# Absorption per π phase shift in a free-carrier gate: limits and scaling

**Problem.** A polysilicon gate forms part of a silicon waveguide. A bias adds electrons of one species, with density $N$, effective mass $m$ and scattering time $\tau$. Find the absorption that accompanies a phase shift of magnitude $\pi$, its limits in each parameter, and its value for a gate of reduced mobility.

**Premises.** Fields vary as $e^{i(\beta z-\omega t)}$, so a positive imaginary part of $\beta$ means loss. The unbiased guide is lossless and the gate has real index $n_0$. The added electrons fill the gate layer uniformly and follow the Drude equation with constant $\tau$. Their mobility is $\mu=e\tau/m$, with $e>0$. The guide responds to first order in the permittivity change, except in part (d).

## (a) Dimensional analysis

The density enters through $\omega_p^2=Ne^2/(\varepsilon_0 m)$. The quantities $\omega,\tau,\omega_p,c,L$ contain two dimensions, time and length, and so form three independent groups:

$$x=\omega\tau=\frac{\omega m\mu}{e},\qquad p=\frac{\omega_p^2}{n_0^2\omega^2},\qquad \frac{\omega L}{c}.$$

The pure numbers $n_0$ and the confinement weight $\Gamma$ join them. With $\hat z$ along the guide,

$$\Gamma=\frac{n_0\varepsilon_0c\int_{\rm gate}|\mathbf E|^2\,dA}{\int \mathrm{Re}(\mathbf E\times\mathbf H^*)\cdot\hat z\,dA}.$$

## (b) The loss at a π shift

The equation of motion $m\ddot r=-m\dot r/\tau-eE$ gives $r=eE/[m(\omega^2+i\omega/\tau)]$. The polarization $-Ner$ then changes the relative permittivity by

$$\delta\varepsilon=-\frac{\omega_p^2}{\omega^2+i\omega/\tau}=-n_0^2\,p\,\frac{x}{x+i}.$$

First-order perturbation theory gives

$$\delta\beta=\frac{\omega}{c}\,\Gamma\,\frac{\delta\varepsilon}{2n_0}
=-\frac{\Gamma\omega n_0p}{2c}\;\frac{x^2-ix}{1+x^2}.$$

Phase and loss share the real prefactor, so $|\mathrm{Re}\,\delta\beta|/\mathrm{Im}\,\delta\beta=x$. The condition $|\mathrm{Re}\,\delta\beta|L_\pi=\pi$ fixes the length. With $A$ defined by $P_{\rm out}/P_{\rm in}=e^{-A}$,

$$\boxed{A=2\,\mathrm{Im}\,\delta\beta\,L_\pi=\frac{2\pi}{\omega\tau}=\frac{\lambda}{c\tau}=\frac{\lambda e}{cm\mu}}$$

where $\lambda=2\pi c/\omega$ is the vacuum wavelength. The power exponent equals the optical period divided by the scattering time. In decibels the loss is 27.3$/(\omega\tau)$; in amplitude nepers it is $A/2=\pi/(\omega\tau)$.

At fixed $\tau$, the density, length and confinement cancel. If $\tau$ depends on the density reached, $A$ follows $1/\tau(N)$.

## (c) Small and large $\omega\tau$

The two factors of $A$ are the length and the power absorption coefficient $\alpha=2\,\mathrm{Im}\,\delta\beta$:

$$L_\pi=\frac{\lambda}{\Gamma n_0p}\left(1+\frac1{x^2}\right),\qquad
\alpha=\frac{\Gamma\omega n_0p}{c}\,\frac{x}{1+x^2}.$$

Write $L_\infty=\lambda/(\Gamma n_0p)$ and $\alpha_0=\Gamma\omega n_0p/c$. At fixed $\omega$, $N$ and $\Gamma$:

| Regime | $L_\pi/L_\infty$ | $\alpha/\alpha_0$ | $A$ |
|---|---|---|---|
| $x\ll1$ | $x^{-2}(1+x^2)$ | $x(1-x^2+\dots)$ | $2\pi/x$ |
| $x\gg1$ | $1+x^{-2}$ | $x^{-1}(1-x^{-2}+\dots)$ | $2\pi/x$ |

The crossover of $L_\pi$ and $\alpha$ lies at $x=1$. There $L_\pi=2L_\infty$, and $\alpha$ has its maximum because $d\alpha/dx\propto(1-x^2)/(1+x^2)^2$. In the product $\alpha L_\pi$ the factors $1+x^2$ cancel, so $A$ keeps one power law through the crossover.

The power exponent $A$, the scaled length $L_\pi/L_\infty$ and the scaled absorption coefficient $\alpha/\alpha_0$ are plotted against $x=\omega\tau$ on logarithmic axes, with $\omega$, $N$, $m$, $n_0$ and $\Gamma$ held fixed. Around $x=1$ the length levels off towards $L_\infty$ and the absorption coefficient passes its maximum, while $A$ remains a single straight line.

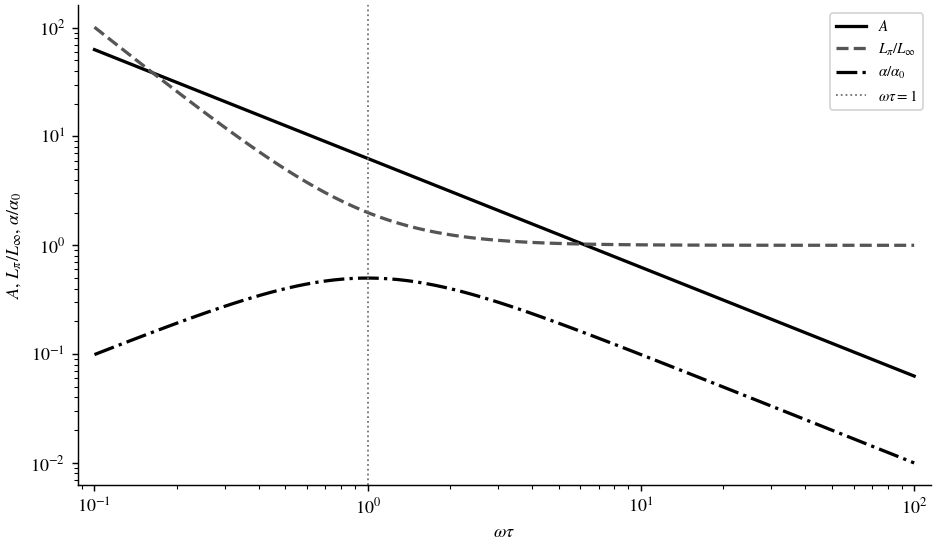

The transmission $T=e^{-2\pi/x}$ has a separate crossover at $A=1$, or $x=2\pi$. For large $x$,

$$T=1-\frac{2\pi}{x}+\frac{2\pi^2}{x^2}-\dots,$$

while for $x\to0$ it vanishes exponentially. Half the power survives at $x=2\pi/\ln2$.

## (d) Density, confinement and length

To first order, $L_\pi\propto1/(\Gamma N)$: halving either factor doubles the length and leaves $A$ unchanged.

The leading density correction follows for a plane wave in a homogeneous medium, where the complex index is $n+ik=n_0\sqrt{1-pz}$ with $z=x/(x+i)$. Expanding to second order in $p$,

$$\frac{n_0-n}{n_0}=\frac p2\,\frac{x^2}{1+x^2}\left[1+\frac p4\,\frac{x^2-1}{1+x^2}\right],$$

$$\frac{k}{n_0}=\frac p2\,\frac{x}{1+x^2}\left[1+\frac p4\,\frac{2x^2}{1+x^2}\right].$$

Since $A=2\pi k/(n_0-n)$, division gives

$$A=\frac{2\pi}{x}\left[1+\frac p4+O(p^2)\right].$$

The coefficient $1/4$ is independent of $\tau$.

For $x\to\infty$ at fixed $p<1$, $(n+ik)^2\simeq n_0^2(1-p+ip/x)$. Hence $n\to n_0\sqrt{1-p}$ and $k\to n_0p/(2x\sqrt{1-p})$, so

$$\frac{xA}{2\pi}\to\frac12\left(1+\frac1{\sqrt{1-p}}\right).$$

This reproduces $1+p/4$ at small $p$ and diverges as $p\to1$. For the homogeneous medium at large $\omega\tau$ the density crossover is therefore $p=1$, or $N_c=\varepsilon_0mn_0^2\omega^2/e^2$.

## (e) Wavelength

Hold $N,\tau,n_0$ and $\Gamma$ fixed. Then $A=\lambda/(c\tau)$ is linear in $\lambda$, whereas

$$L_\pi=\frac{n_0}{\Gamma\omega_p^2}\left(\frac{4\pi^2c^2}{\lambda}+\frac{\lambda}{\tau^2}\right).$$

The first term dominates at short wavelength and the second at long wavelength. They are equal at $\lambda_c=2\pi c\tau$, which is also the minimum of $L_\pi$. At that minimum $A=2\pi$.

## (f) Numbers for a model polysilicon gate

The wavelength is 1550 nm. The assumed model parameters are $m=$ 0.3 $m_e$, with $m_e$ the free-electron mass, $n_0=$ 3.5, $\Gamma=$ 0.02, $N=$ 10¹⁹ cm⁻³ and a reduced mobility $\mu=$ 20 cm²/(V s). They give

- $\tau=$ 3.41 fs and $\omega\tau=$ 4.15;
- $A=$ 1.52, or 6.58 dB;
- $p=$ 0.00586 and $L_\pi=$ 4.00 mm.

Two further assumed mobilities, a factor of ten below and above, show the scaling:

| $\mu$ in cm²/(V s) | $\omega\tau$ | $A$ | Loss in dB | $T$ | $L_\pi$ in mm |
|---|---|---|---|---|---|
| 2 | 0.415 | 15.2 | 65.8 | 2.62 × 10⁻⁷ | 25.7 |
| 20 | 4.15 | 1.52 | 6.58 | 0.220 | 4.00 |
| 200 | 41.5 | 0.152 | 0.658 | 0.859 | 3.78 |

The crossovers for this model are:

| Crossover | Condition | Location |
|---|---|---|
| length and absorption coefficient | $\omega\tau=1$ | $\mu=$ 4.82 cm²/(V s) |
| power exponent of one | $\omega\tau=2\pi$ | $\mu=$ 30.3 cm²/(V s) |
| half the power transmitted | $\omega\tau=2\pi/\ln2$ | $\mu=$ 43.7 cm²/(V s) |
| wavelength of shortest $L_\pi$ | $\lambda=2\pi c\tau$ | $\lambda_c=$ 6.43 µm at the reduced mobility |

The reduced-mobility gate lies between the first two crossovers. Its length is within ten percent of $L_\infty$, yet its power exponent exceeds one. Raising the mobility tenfold therefore cuts the decibel loss tenfold while shortening the device by less than ten percent.